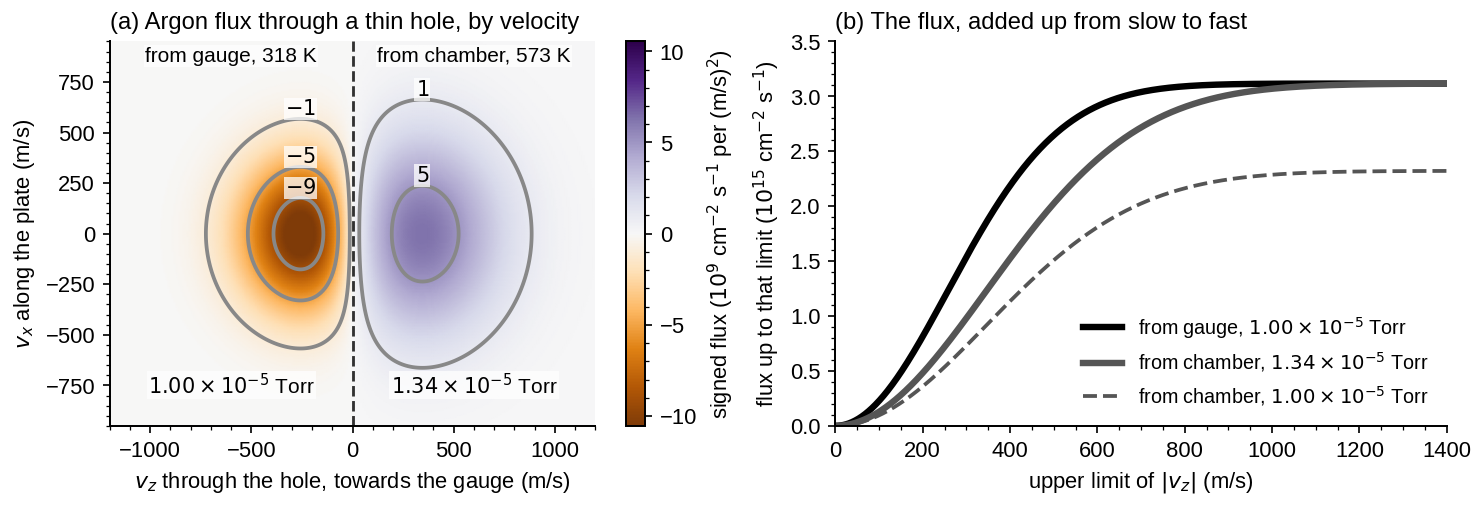

Start with a single gas behind a hole in a thin plate. Its atoms have a Maxwellian velocity distribution and do not collide in the hole. The number crossing per unit area and time at a given velocity is the density in velocity space multiplied by $|v_z|$. With $v_y$ integrated out, this flux density has the magnitude

$$
g=\frac{2J\,|v_z|}{\sqrt{\pi}\,c^3}\,e^{-(v_x^2+v_z^2)/c^2},\qquad c=\sqrt{\frac{2kT}{m}},
$$

where $J$ is the total one-way flux, $T$ the temperature, $m$ the atomic mass and $k$ Boltzmann's constant.

The factor $|v_z|$ makes the pale seam along the dashed line in (a): atoms moving parallel to the plate never cross it. No such factor acts on $v_x$, so each lobe is centred on $v_x=0$. Along $v_z$, the competition between the rising factor and the falling Gaussian puts the extremum at $|v_z|=c/\sqrt2=\sqrt{kT/m}$.

**Now add the second gas.** The two argon reservoirs differ in temperature, and their pressures are set so that $J$ is the same from both sides. Only $c$ then distinguishes the lobes. The hot lobe is stretched by $\sqrt{573/318}=1.34$ along both velocity axes, so its area grows by 1.80 and its height must fall by 1.80 to keep the same volume. The colours can be checked against this. The violet maximum is about 6, which puts the orange extremum near $-11$, just past the end of the colour bar. It also explains why one of the orange contours has no violet partner.

**The pressures follow from the same stretch.** Pressure is a flux of normal momentum, and in each reservoir the atoms approaching a plane from one side supply half of it:

$$
\frac p2=J\,m\,\langle |v_z|\rangle ,
$$

with the average taken over crossing atoms. At equal $J$, pressure is therefore proportional to the mean normal speed of the crossing atoms. The ratio of the two pressures printed in (a) is the ratio of the distances from the dashed line to the two lobe centres. The hot side needs the higher pressure because the same number of atoms arrives with more momentum.

**Panel (b) does the counting.** Integrating over $v_x$, and over $|v_z|$ up to a limit $u$, gives

$$
J(u)=J\left(1-e^{-u^2/c^2}\right).
$$

Temperature enters only through $u/c$, so the solid grey curve is the black one stretched horizontally. At a height of 2.0, the black curve is reached near 370 m/s and the grey near 495 m/s, a ratio of 1.34 again. Any other height below the plateau would give the same ratio. The common plateau is the condition of zero net flow.

**The dashed curve isolates pressure.** It keeps the chamber's temperature but takes the gauge's pressure, which rescales the solid grey curve vertically and leaves its speed scale alone. The distance between its plateau and the black one is the net flux that would run from cold to hot if the pressures were equal. Dividing the upper plateau by the lower gives the factor by which the chamber pressure must rise to stop that flow. It is 1.34 once more, since $J=p/\sqrt{2\pi mkT}$.

**Finally, compare the solid curves before they meet.** Their vertical gap is the net number of atoms, up to that normal speed, passing from gauge to chamber. It grows as long as the gauge sends more atoms at the speed being added, and shrinks once the chamber does. The speed at which the gap is widest is thus where the two sides send equally many atoms per interval of $|v_z|$. Setting the slopes equal gives

$$
u^2=\frac{\ln(T_{\rm h}/T_{\rm c})}{1/c_{\rm c}^2-1/c_{\rm h}^2},
$$

with h for the hot chamber and c for the cold gauge. The widest gap amounts to about a fifth of the plateau. That fraction of the traffic is an exchange of slow atoms from the gauge for an equal number of fast ones from the chamber.

The balance therefore holds for the total and not speed by speed. A crossing atom carries $2kT$ on average, so each pair exchanged in opposite directions moves $2k(573-318)\,\mathrm{K}$ of energy into the gauge. The flow of atoms has stopped, but heat still passes, and the two temperatures persist only while something outside maintains them.